# Trap-limited lateral diffusivity of nitride charge

A nitride storage layer runs continuously past neighbouring gates of a vertical memory string. Electrons written under one gate can spread along the layer coordinate $x$. The problems below derive the diffusivity of this spreading when electrons move in the conduction band and rest in traps.

**Premises and conventions.**

- The layer is isothermal and uniform along $x$, and the lateral electric field is zero, including that of the stored charge.
- Free electrons have density $n$, obey Boltzmann statistics and diffuse with diffusivity $D_0$. Trapped electrons, of density $n_t$, do not move until they are emitted to the band.
- All traps have density $N_t$ and lie at a depth $E_t>0$ below the band edge. Each holds at most one electron, and its filled and empty states have equal statistical weight.
- The band has the effective density of states $N_c=2\left(m^*kT/2\pi\hbar^2\right)^{3/2}$, spin included, with effective mass $m^*$.

## Problem 1. Sharing between band and traps

Find $n_t$ as a function of $n$ in equilibrium, its low-occupancy limit, and the ratio of the capture rate to the emission rate.

**Solution.** Measure energies from the band edge and let $\mu_F$ be the chemical potential. Then $n=N_c\,e^{\mu_F/kT}$, and the trap occupancy $f=n_t/N_t$ obeys

$$\frac{f}{1-f}=e^{(E_t+\mu_F)/kT}=\frac{n}{n_1},\qquad n_1=N_c\,e^{-E_t/kT}.$$

Hence

$$n_t=\frac{N_t\,n}{n+n_1}.$$

Low occupancy, $f\ll1$, means $n\ll n_1$, and the relation becomes linear:

$$n_t=\theta n,\qquad \theta=\frac{N_t}{n_1}=\frac{N_t}{N_c}\,e^{E_t/kT}.$$

Let an empty trap capture at the rate $Cn$ and a filled trap emit at the rate $e$. Detailed balance requires $Cn(1-f)=ef$, so $e=Cn_1$. At low occupancy a free electron is captured at the rate $c=CN_t$. Therefore

$$\frac{c}{e}=\theta .$$

The capture coefficient $C$ cancels: traps that capture faster also emit faster.

## Problem 2. Diffusivity under local equilibrium

Exchange with the band is now taken to be fast enough that the relation of Problem 1 holds at each position. Find the diffusivity of the total density $N=n+n_t$.

**Solution.** Capture and emission conserve $N$, and the flux is carried by free electrons:

$$\frac{\partial N}{\partial t}=\frac{\partial}{\partial x}\left(D_0\frac{\partial n}{\partial x}\right)=\frac{\partial}{\partial x}\left(D_0\frac{dn}{dN}\frac{\partial N}{\partial x}\right).$$

The diffusivity of $N$ is thus $D_0/(1+dn_t/dn)$. From Problem 1, with $1-f=n_1/(n+n_1)$,

$$\frac{dn_t}{dn}=\frac{N_tn_1}{(n+n_1)^2}=\theta(1-f)^2,\qquad D(f)=\frac{D_0}{1+\theta(1-f)^2}.$$

At low occupancy this becomes

$$\boxed{D_{\mathrm{eff}}=\frac{D_0}{1+\theta}=\frac{D_0}{1+(N_t/N_c)\,e^{E_t/kT}}}$$

The factor $1/(1+\theta)$ is the fraction of electrons that are free. Filling the traps raises $D$, because fewer empty traps remain to take up added electrons.

## Problem 3. How fast the exchange must be in space

Drop local equilibrium and keep low occupancy. Find the slow decay rate of a density ripple $\cos kx$, and a condition under which it equals $D_{\mathrm{eff}}k^2$.

**Solution.** The two densities obey

$$\frac{\partial n}{\partial t}=D_0\frac{\partial^2n}{\partial x^2}-cn+en_t,\qquad \frac{\partial n_t}{\partial t}=cn-en_t.$$

Insert $n,n_t\propto e^{-\lambda t}\cos kx$ and write $X=D_0k^2$, $S=c+e$. A nonzero solution requires

$$\lambda^2-(X+S)\lambda+Xe=0.$$

The smaller root is

$$\lambda=\frac{2Xe}{X+S+\sqrt{(X+S)^2-4Xe}}=\frac{Xe}{S}\left(1-\frac{Xc}{S^2}+\dots\right).$$

Since $e/S=1/(1+\theta)$, the leading term is $D_{\mathrm{eff}}k^2$. The expansion is in powers of $X/S$, so it suffices for any $\theta$ that $D_0k^2\ll c+e$. For $\theta\gg1$ this condition reduces to

$$k\sqrt{D_0/c}\ll1 .$$

An electron must be recaptured within a distance short compared with $1/k$. For deep traps, therefore, "fast exchange" is a demand on capture; a small emission rate does not violate it.

## Problem 4. Spreading of charge that starts in the traps

At $t=0$ all electrons are trapped. Find the growth of the variance of their positions at low occupancy, for a profile that vanishes far from its centre.

**Solution.** Let $p(t)$ be the free fraction and $M(t)$ the mean of $x^2$, with $x$ measured from the centre of the profile. Multiply the sum of the two rate equations by $x^2$ and integrate by parts twice:

$$\frac{dM}{dt}=2D_0\,p,\qquad \frac{dp}{dt}=-cp+e(1-p),\qquad p(0)=0.$$

The second equation gives $p=(e/S)\left(1-e^{-St}\right)$, where the $e$ carrying the exponent $-St$ is the base of natural logarithms. Integration yields

$$M(t)-M(0)=2D_{\mathrm{eff}}\left[t-\frac{1-\exp(-St)}{S}\right].$$

For $t\gg1/S$ the variance grows as $2D_{\mathrm{eff}}t$. For $\theta\gg1$ this linear growth begins after about one capture time $1/c$, well before the mean emission time $1/e$ has passed. At such early times the increase in variance comes from the few electrons already released.

The same slope follows from counting releases. A free flight lasts a mean time $1/c$ and adds a mean variance $2D_0/c$. For $\theta\gg1$ releases occur at the rate $e$ per electron, so the variance grows at the rate $2D_0e/c=2D_0/\theta$.

## Problem 5. Activation energy

Define $E_a=-\,d\ln D_{\mathrm{eff}}/d\beta$ with $\beta=1/kT$. Take $E_t$, $N_t$ and $m^*$ as independent of temperature. Find $E_a$, first for general $D_0$ and then for a temperature-independent band mobility $\mu$.

**Solution.** Because $N_c\propto\beta^{-3/2}$,

$$\frac{d\theta}{d\beta}=\theta\left(E_t+\tfrac32kT\right).$$

Differentiating $\ln D_{\mathrm{eff}}=\ln D_0-\ln(1+\theta)$ gives

$$E_a=-\frac{d\ln D_0}{d\beta}+\frac{\theta}{1+\theta}\left(E_t+\tfrac32kT\right).$$

For constant $\mu$ the Einstein relation $D_0=\mu kT/q$, with $q$ the elementary charge, makes the first term $kT$. Two limits follow:

- $\theta\gg1$: $E_a=E_t+\tfrac52kT$.
- $\theta\ll1$ and $\theta E_t\ll kT$: $E_a=kT$, and the trap depth drops out.

Traps are deep in the sense needed here when $\theta\gg1$. The activation energy is then close to $E_t$ provided that $kT\ll E_t$ and that $D_0$ is not itself thermally activated. If $\mu\propto e^{-\beta E_\mu}$, the energy $E_\mu$ adds to $E_a$.

In the deep-trap limit with constant $\mu$, the diffusivities at two temperatures are related by

$$\frac{D_{\mathrm{eff}}(T_2)}{D_{\mathrm{eff}}(T_1)}=\left(\frac{T_2}{T_1}\right)^{5/2}\exp\left[\frac{E_t}{k}\left(\frac1{T_1}-\frac1{T_2}\right)\right].$$

## Problem 6. A nitride layer with traps 1.0 eV deep at 85 °C

Consider a model silicon nitride layer with electron traps at $E_t=$ 1.0 eV. Its other parameters are assumed:

- trap density $N_t=$ 5 × 10¹⁹ cm$^{-3}$, with a trapped density of 10¹⁸ cm$^{-3}$ at the peak of the profile
- effective mass $m^*=$ 0.5 electron masses
- temperature-independent band mobility $\mu=$ 0.1 cm$^2$/(V s)
- capture coefficient $C=$ 10⁻⁹ cm$^3$/s

Find $D_{\mathrm{eff}}$ at 85 °C and the time in which the variance grows by the square of 20 nm. Check the premises, and compare with a bake at 125 °C.

**Solution.** At 85 °C, $kT=$ 30.9 meV and $N_c=$ 1.16 × 10¹⁹ cm$^{-3}$. The formulas of Problems 1, 2, 4 and 5 give the following values, with the time taken as $t=s^2/2D_{\mathrm{eff}}$ for $s=$ 20 nm.

| Quantity | 85 °C | 125 °C |
|---|---|---|
| $D_0$ (cm$^2$/s) | 0.00309 | 0.00343 |
| $\theta$ | 5.10 × 10¹⁴ | 1.68 × 10¹³ |
| $D_{\mathrm{eff}}$ (cm$^2$/s) | 6.06 × 10⁻¹⁸ | 2.05 × 10⁻¹⁶ |
| $t$ (hours) | 91.7 | 2.72 |

**Occupancy.** At the peak, $f=$ 0.020. Problem 2 then gives $D(f)/D_{\mathrm{eff}}=$ 1.04, so the low-occupancy formula underestimates the diffusivity there by a factor that stays below this value elsewhere in the profile.

**Exchange in space.** The capture rate is $c=$ 5.00 × 10¹⁰ s$^{-1}$, and the capture length is $\sqrt{D_0/c}=$ 2.48 nm. For a ripple of wavelength 100 nm, the root of Problem 3 lies 2.4 % below $D_{\mathrm{eff}}k^2$.

The plot below shows the slow decay rate $\lambda$ of Problem 3, divided by its local-equilibrium value $D_{\mathrm{eff}}k^2$, against the ripple wavelength for three capture coefficients, with $E_t=$ 1.0 eV, $N_t=$ 5 × 10¹⁹ cm$^{-3}$ and the values of $m^*$ and $\mu$ above, at 85 °C. Each curve approaches one at long wavelengths and falls well below it at short ones, where electrons are not recaptured within a small part of the ripple. Faster capture extends the range of local equilibrium to shorter wavelengths.

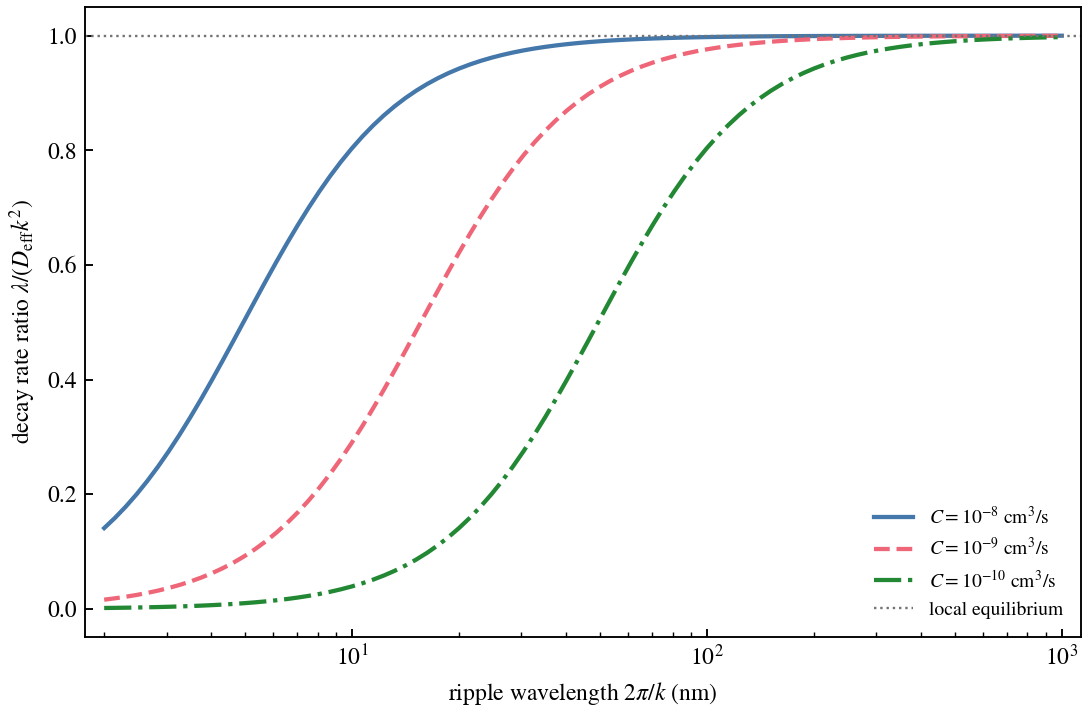

**Exchange in time.** The mean emission time is $1/e=$ 1.02 × 10⁴ s, whereas the linear growth of the variance sets in after about $1/(c+e)=$ 2.00 × 10⁻¹¹ s. During the time $t$ in the table an electron is released on average 32 times at 85 °C.

**Activation.** Problem 5 gives $E_a=$ 1.077 eV at 85 °C, which exceeds $E_t$ by 7.7 %. Raising the temperature to 125 °C multiplies $D_{\mathrm{eff}}$ by 33.8. An Arrhenius factor with the bare energy $E_t$ would give 25.9. The difference is the factor $(T_2/T_1)^{5/2}=$ 1.30. Converting a bake time at 125 °C to 85 °C with the bare $E_t$ therefore predicts a time that is too short by this factor.

The absolute times scale as $N_t/(\mu N_c)$ and so rest on the assumed parameters. In the deep-trap limit with constant $\mu$, the ratio between the two temperatures depends on $E_t$ and the temperatures, while $N_t$, $m^*$, $\mu$ and $C$ cancel.